# Inverting a Fermi dyad: limits and scaling

## Model and inversion

Take two vibrational states of equal symmetry, isolated from all others and coupled by a real $W\neq0$. Only the bright state has a transition dipole from the ground state; the other is dark. Energies are in wavenumbers. With unmixed energies $E_b$, $E_d$, mean $\bar E$ and detuning $\delta=E_b-E_d$,

$$H=\begin{pmatrix}\bar E+\delta/2&W\\W&\bar E-\delta/2\end{pmatrix},\qquad E_\pm=\bar E\pm\frac S2,\qquad S=\sqrt{\delta^2+4W^2}.$$

The eigenvectors have bright fractions $p_\pm=(1\pm\delta/S)/2$. Define the intensity ratio $R$ as the upper band's squared transition dipole divided by the lower band's. Then $R=p_+/p_-=(S+\delta)/(S-\delta)$, and solving gives

$$\delta=S\,\frac{R-1}{R+1},\qquad |W|=\frac{S\sqrt R}{1+R}.$$

The stronger band lies on the bright state's side. The sign of $W$ drops out of both observables.

## Scaling and limits

The mean merely shifts both levels, and $\delta$ and $W$ share one dimension. Dimensionless observables therefore depend on the single ratio $x=\delta/(2|W|)$:

$$\frac{S}{2|W|}=\sqrt{1+x^2},\qquad R=\left(x+\sqrt{1+x^2}\right)^2.$$

Reversing $\delta$ turns $R$ into $1/R$, so take $x\ge0$. Expanding in $x$ or $\epsilon=R-1$, and in $1/x$ or $1/R$, gives each limit with its leading correction:

| Quantity | Strong mixing, $x\ll1$ | Weak mixing, $x\gg1$ |
|---|---|---|
| $S$ | $2\lvert W\rvert(1+x^2/2+\dots)$ | $\delta\,(1+1/(2x^2)+\dots)$ |
| $R$ | $1+2x+\dots$ | $4x^2+2+\dots$ |
| $\lvert W\rvert$ | $(S/2)(1-\epsilon^2/8+\dots)$ | $(S/\sqrt R)(1-1/R+\dots)$ |
| $\delta$ | $(S\epsilon/2)(1-\epsilon/2+\dots)$ | $S\,(1-2/R+\dots)$ |

The splitting thus measures the coupling under strong mixing and the detuning under weak mixing. Its two asymptotes cross at $x=1$, where $R=3+2\sqrt2$, or 5.83.

The passage of the splitting from one limit to the other is shown by plotting $S/(2|W|)=\sqrt{1+x^2}$ against $x$, with the asymptotes $S=2|W|$ and $S=\delta$; in these scaled variables one curve serves for every dyad. The exact splitting lies above both asymptotes and departs most from the nearer one at their crossing, $x=1$, where it exceeds each by a factor $\sqrt2$.

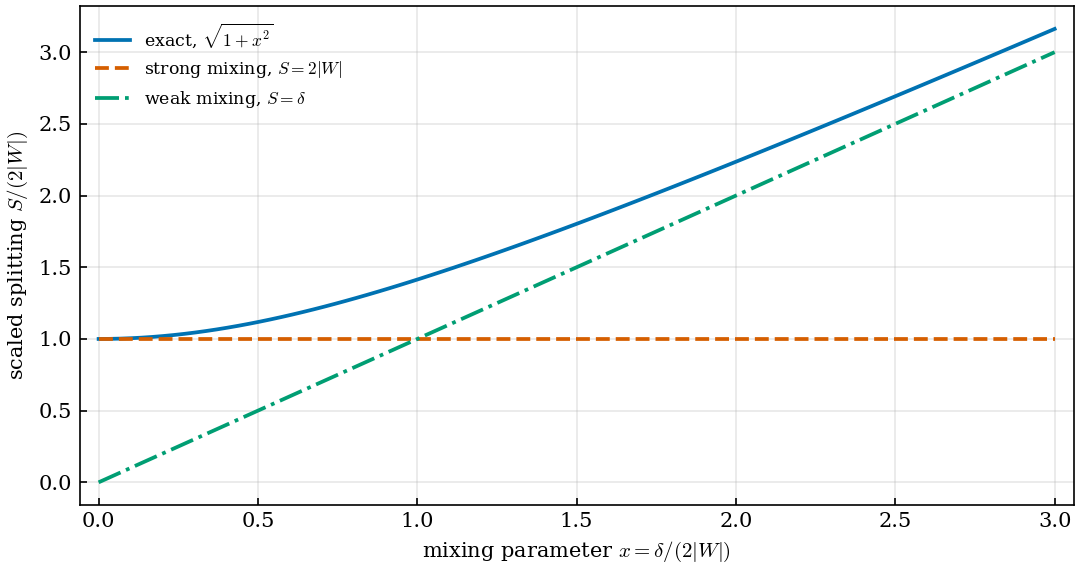

## Error propagation

A relative error in $S$ passes unchanged into both parameters. At fixed $S$,

$$\frac{\partial\ln|W|}{\partial\ln R}=-\frac{\delta}{2S},\qquad \frac{\partial\ln\delta}{\partial\ln R}=\frac{2W^2}{S\delta}.$$

The ratio of their magnitudes is $x^2$. Below the same crossover, an intensity error therefore affects the coupling relatively less than the detuning; above it, more.

## Rotation

Model rotation by adding $B_bX$ and $B_dX$ to the diagonal, where $X=J(J+1)$ and $J$ is the rotational quantum number. Keep $W$ constant and write $\Delta B=B_b-B_d$. The detuning becomes $\delta+\Delta B\,X$, and expansion gives

$$E_\pm(X)=E_\pm+B_\pm X\pm\frac{W^2\Delta B^2}{S^3}X^2+\dots,\qquad B_\pm=p_\pm B_b+p_\mp B_d.$$

The trace is independent of $W$, so both sums are conserved:

$$E_++E_-=E_b+E_d,\qquad B_++B_-=B_b+B_d.$$

The square root has branch points at $\Delta B\,X=-\delta\pm2i|W|$, so the series converges below the crossover $X_c=S/|\Delta B|$. For $X\gg X_c$ the levels follow the unmixed ones, each repelled by $W^2/|\delta+\Delta B\,X|$ to leading order.

## A model carbonyl doublet

Let a model doublet stand in for cyclopentanone vapour in a solvent exhaust monitor. All inputs are assumed, so the results describe the model: $\bar E$ = 1740 cm⁻¹, $S$ = 20 cm⁻¹, $R$ = 2, $B_b$ = 0.110 cm⁻¹ and $B_d$ = 0.109 cm⁻¹.

Inversion gives $|W|$ = 9.43 cm⁻¹ and $\delta$ = 6.67 cm⁻¹, placing the bright state at 1743.3 cm⁻¹ and the dark state at 1736.7 cm⁻¹.

With $x$ = 0.354, the dyad lies on the strong-mixing side. The two-term expansion returns $S$ = 20.03 cm⁻¹. To first order, overestimating $R$ by 10% lowers $|W|$ by 1.7% and raises $\delta$ by 13%.

The mixed rotational constants are $B_+$ = 0.10967 cm⁻¹ and $B_-$ = 0.10933 cm⁻¹, and the rotational crossover lies near $J$ = 141.